# Smearing and chemical potential for the polynomial density matrix

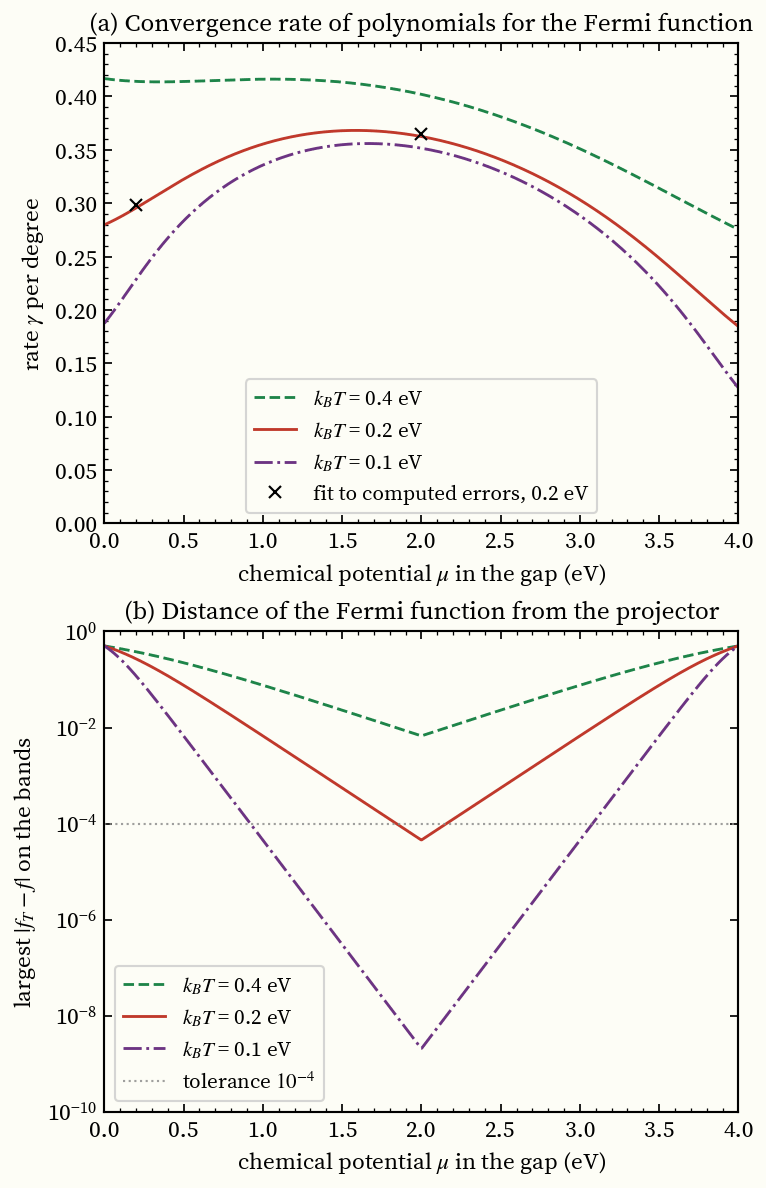

Hi Nilufar,

Use $k_BT = 0.1$ eV and put $\mu$ at the top of the purple curve in panel (a), a little to the left of mid-gap.

You want the zero-temperature projector to within $10^{-4}$, so start with the dotted line in (b). Green never gets below it. Red does, but only in a small notch around 2 eV, and even at its tip the smearing uses up almost half of your tolerance. Purple leaves you a window about 2 eV wide.

The price of the colder setting is in (a). Here $\gamma$ is the rate in an error that falls roughly as $e^{-\gamma n}$ with polynomial degree $n$. Compare the purple maximum with red at 2 eV: they differ by less than 0.01, or under 3 %. At degree 30 that is at most one extra degree.

Cooling is this cheap because the rate is set by the Fermi function's nearest poles, at $\mu \pm i\pi k_BT$. In mid-gap, the gap itself keeps them away from the bands. At a band edge only temperature does, which is why the curves fan out at the left end of (a). There, going from red to purple would cost you about half as many degrees again.

An error of 0.5 eV in $\mu$ either way does little harm: you stay under the dotted line and near the top of the purple curve.

Two things before you code it:

- The rates are for polynomials fitted to the two bands only, here model bands from −1 to 0 and 4 to 15 eV. A standard Chebyshev expansion over the whole range, gap included, will converge more slowly.
- $\gamma$ gives the slope, not the prefactor. Find the final degree by a test run; each further factor of ten then costs $2.3/\gamma$ degrees, with $\gamma$ read at the purple maximum.

Best,
Tomasz